\section*{Sign of the growth stress in a model TiSi$_2$ film}

\paragraph{The attempt (wrong).}
This first pass takes the stress sign from the total volume change and reaches a wrong answer. I consider $\mathrm{Me}+n\,\mathrm{Si}\to\mathrm{MeSi}_n$ in planar, initially unstressed layers on a thick Si wafer, with a free top surface. Silicon crosses the silicide and reacts on fixed metal sites. My model of TiSi$_2$ has $n=2$ and assumed stress-free volumes $V_{\mathrm{Me}}=18$~\AA$^3$ and $V_{\mathrm{Si}}=20$~\AA$^3$ per atom and $V_{\mathrm{sil}}=42$~\AA$^3$ per formula unit; the results are the model's.

I take the transformation as isotropic, so a volume misfit $\delta$ gives the logarithmic linear strain $\varepsilon=\frac13\ln(1+\delta)$, which the wafer suppresses in the plane. For an elastic, perfectly plastic film, with tension positive,
\begin{equation}
\sigma=-\operatorname{sgn}(\varepsilon)\,\min\bigl(M|\varepsilon|,\sigma_Y\bigr),
\label{eq:stress}
\end{equation}
with assumed biaxial modulus $M=300$~GPa and yield stress $\sigma_Y=1$~GPa. Comparing product with reactants, I write
\begin{equation}
\delta\overset{\text{wrong}}{=}\delta_{\mathrm{tot}},\qquad
\delta_{\mathrm{tot}}=\frac{V_{\mathrm{sil}}}{V_{\mathrm{Me}}+nV_{\mathrm{Si}}}-1.
\label{eq:wrong}
\end{equation}
This gives $\delta_{\mathrm{tot}}=-27.6\%$, $\varepsilon_{\mathrm{tot}}=-0.108$ and, wrongly, a tension of $1.0$~GPa.

\paragraph{The symptom.}
With the other volumes fixed, my stress reverses at $V_{\mathrm{Si}}=(V_{\mathrm{sil}}-V_{\mathrm{Me}})/n=12$~\AA$^3$. But Si arrives at the silicide/metal interface atom by atom, so the packing it left behind cannot decide the stress there. Worse, a formula unit needing $42$~\AA$^3$ forms on a site of $18$~\AA$^3$, and I have called it stretched.

\paragraph{The faulty line.}
The fault is $\delta=\delta_{\mathrm{tot}}$ in Eq.~\eqref{eq:wrong}. It grants the product the space of both reactants, which describes a closed couple reacting inside one constrained cell. Here the volume $nV_{\mathrm{Si}}$ is vacated at the other interface. I assume it disappears as whole atomic planes, so the overlying stack descends rigidly, without in-plane strain.

\paragraph{The mended derivation.}
The reference volume is that of the sites which stay. One formula unit replaces one metal site if Si moves, and $n$ Si sites if metal moves. Labelling by the moving species,
\begin{equation}
\delta_{\mathrm{Si}}=\frac{V_{\mathrm{sil}}}{V_{\mathrm{Me}}}-1,\qquad
\delta_{\mathrm{Me}}=\frac{V_{\mathrm{sil}}}{nV_{\mathrm{Si}}}-1.
\end{equation}
The total change then splits as
\begin{equation}
(V_{\mathrm{Me}}+nV_{\mathrm{Si}})\,\delta_{\mathrm{tot}}
=V_{\mathrm{Me}}\,\delta_{\mathrm{Si}}-nV_{\mathrm{Si}}.
\end{equation}
The first term on the right loads the film; the rigid descent absorbs the second. Thus $\delta_{\mathrm{Si}}$ and $\delta_{\mathrm{tot}}$ have opposite signs when $V_{\mathrm{Me}}<V_{\mathrm{sil}}<V_{\mathrm{Me}}+nV_{\mathrm{Si}}$, as in my model. I find $\delta_{\mathrm{Si}}=+133\%$, $\varepsilon_{\mathrm{Si}}=+0.282$ and, from Eq.~\eqref{eq:stress}, $\sigma=-1.0$~GPa: compression. Moving metal would give $\delta_{\mathrm{Me}}=+5.0\%$ for the same total change.

Can the packing that Si leaves behind still change the sign of the stress? I plot both strains against $V_{\mathrm{Si}}$ at fixed $n=2$, $V_{\mathrm{Me}}=18$~\AA$^3$ and $V_{\mathrm{sil}}=42$~\AA$^3$, with positive strain meaning compression. The mended $\varepsilon_{\mathrm{Si}}$ stays at $+0.282$, whereas $\varepsilon_{\mathrm{tot}}$ falls through zero at $12$~\AA$^3$ and so predicts a false tension at my model's $V_{\mathrm{Si}}=20$~\AA$^3$.

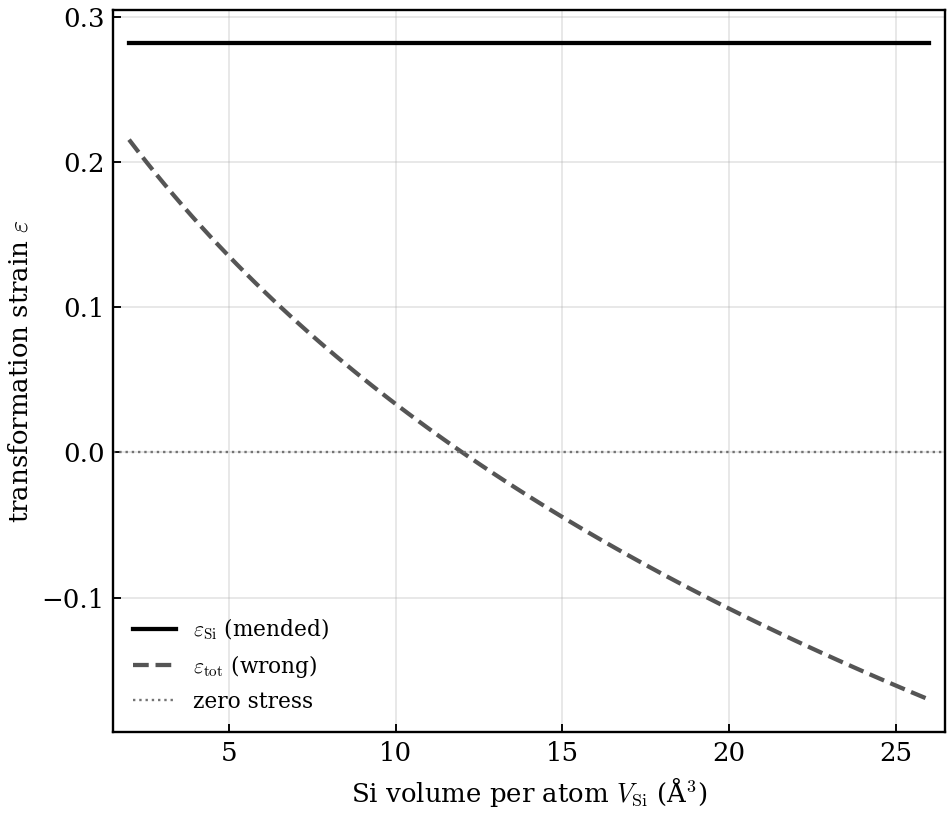

\paragraph{The size of the error.}
I underestimated the strain by
\begin{equation}
\varepsilon_{\mathrm{Si}}-\varepsilon_{\mathrm{tot}}
=\frac13\ln\Bigl(1+\frac{nV_{\mathrm{Si}}}{V_{\mathrm{Me}}}\Bigr)=0.390.
\end{equation}
Both strains exceed $\sigma_Y/M$ in magnitude, so the stress was off by $2\sigma_Y=2.0$~GPa.

For a silicide of thickness $t=50$~nm on a Si(001) wafer of thickness $H=0.5$~mm, Stoney's formula (thin film, small deflection) gives the curvature
\begin{equation}
\kappa=\frac{6\sigma t}{M_sH^2},\qquad
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},
\end{equation}
positive when the film side is concave. The compiled values $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa (Oses 2018) give $M_s=180$~GPa and a radius $1/|\kappa|=150$~m. My attempt made the film side concave; it is convex, with the same radius.